\section*{Solution key: response of the $g$ shift of Ni$^{2+}$ in MgO}

\textbf{Question.} A Ni$^{2+}$ ion on a cubic site of MgO is modelled by its $^3F$ term ($L=3$, $S=1$). The ground level is $^3A_2$, and $^3T_2$ lies $\Delta$ above it. Assumed parameters are $\Delta=1.0$ eV and $\lambda=-30$ meV. Predict the sign and size of the change in $g-g_e$ when, separately,
\begin{enumerate}
\item[(a)] a hydrostatic pressure of 2 GPa is applied;
\item[(b)] covalency replaces $\mathbf L$ by $k\mathbf L$, with assumed $k=0.9$;
\item[(c)] a tetragonal distortion raises the $^3T_2$ component reached by $L_z$ by an assumed $\delta=50$ meV and lowers the other two by $\delta/2$.
\end{enumerate}
All parameters not named in a change stay fixed.

\textbf{Basic result.} With $\mathbf L$ and $\mathbf S$ in units of $\hbar$, the perturbation is
\begin{equation}
V=\lambda\,\mathbf L\cdot\mathbf S+\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S).
\end{equation}
The orbital ground state is nondegenerate and can be chosen real, so $\langle 0|\mathbf L|0\rangle=0$. To second order, the terms containing both $\mathbf B$ and $\mathbf S$ give $\mu_B\mathbf B\cdot\mathbf g\cdot\mathbf S$ with
\begin{equation}
g_{ij}=g_e\delta_{ij}-2\lambda\sum_{n\neq0}\frac{\langle0|L_i|n\rangle\langle n|L_j|0\rangle}{E_n-E_0}.
\end{equation}
The factor 2 arises because either operator may act first.

In the basis $|M_L\rangle$, take $|0\rangle=(|2\rangle-|{-2}\rangle)/\sqrt2$ and the $^3T_2$ component $|\zeta\rangle=(|2\rangle+|{-2}\rangle)/\sqrt2$. Then $L_z|0\rangle=2|\zeta\rangle$. Cubic symmetry makes the three axes equivalent, hence
\begin{equation}
g-g_e=-\frac{8\lambda}{\Delta}=0.2400.
\end{equation}
The shift is positive because $\lambda<0$.

\textbf{(a) Pressure.} \emph{Reasoning:} compression shortens the Ni--O distance $R$ and raises $\Delta$. The denominator grows, so the positive shift falls.

\emph{Calculation:} assume $\Delta\propto R^{-5}$ and a local strain equal to the linear elastic strain of the host. The compiled values $C_{11}=306$ GPa and $C_{12}=95$ GPa (Råsander 2015) give the bulk modulus
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3}=165\ \text{GPa}.
\end{equation}
Since $R$ is multiplied by $1-P/(3K)$, the change is
\begin{equation}
\delta g=-\frac{8\lambda}{\Delta}\left[\left(1-\frac{P}{3K}\right)^5-1\right]=-0.0048.
\end{equation}

\textbf{(b) Covalency.} \emph{Reasoning:} $\mathbf L$ enters once through spin--orbit coupling and once through the orbital Zeeman term. Both matrix elements shrink, so the shift falls as $k^2$.

\emph{Calculation:}
\begin{equation}
\delta g=-\frac{8\lambda}{\Delta}(k^2-1)=-0.0456.
\end{equation}

\textbf{(c) Tetragonal distortion.} \emph{Reasoning:} a field along $z$ uses the raised component, so $g_z$ falls. A field along $x$ or $y$ uses a lowered component, so $g_\perp$ rises.

\emph{Calculation:} with the orbital states held fixed,
\begin{align}
\delta g_z&=-8\lambda\left(\frac1{\Delta+\delta}-\frac1\Delta\right)=-0.0114,\\
\delta g_\perp&=-8\lambda\left(\frac1{\Delta-\delta/2}-\frac1\Delta\right)=0.0062.
\end{align}
The anisotropy is therefore
\begin{equation}
g_z-g_\perp=\frac{12\lambda\delta}{(\Delta+\delta)(\Delta-\delta/2)}=-0.0176.
\end{equation}
Its sign is that of $\lambda\delta$ as long as both denominators are positive.

The two shifts meet at the cubic value for $\delta=0$ and move apart in opposite directions on either side, $g_z$ changing faster than $g_\perp$. The figure shows $g_z-g_e$ and $g_\perp-g_e$ against $\delta$ with $\Delta=1.0$ eV and $\lambda=-30$ meV held fixed; a negative $\delta$ lowers the component reached by $L_z$ and reverses the anisotropy.

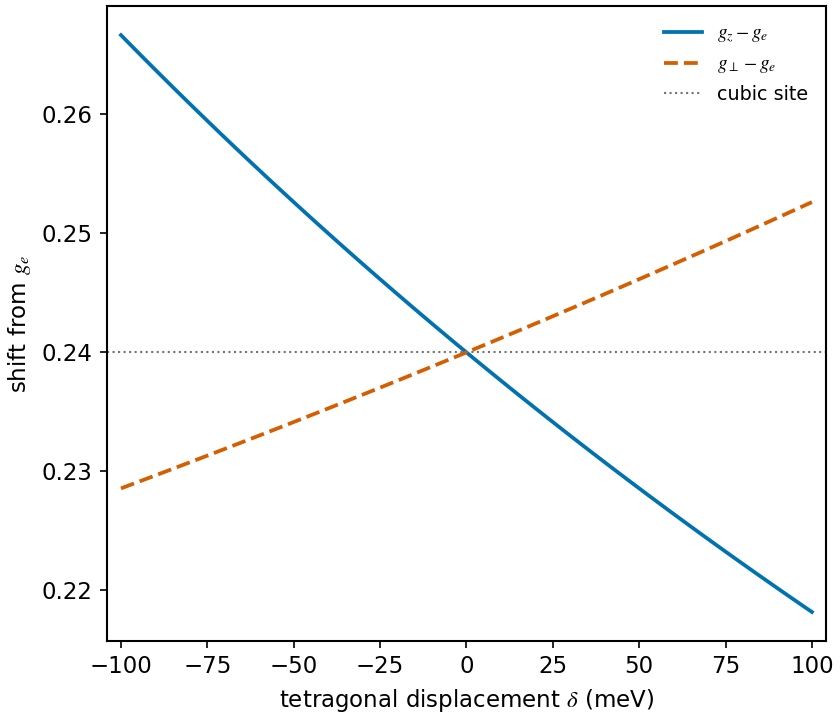

\textbf{Comparison.} For the stated parameters, covalency produces the largest change in magnitude and pressure the smallest. These shifts are results of the model, since they rest on its assumed parameters.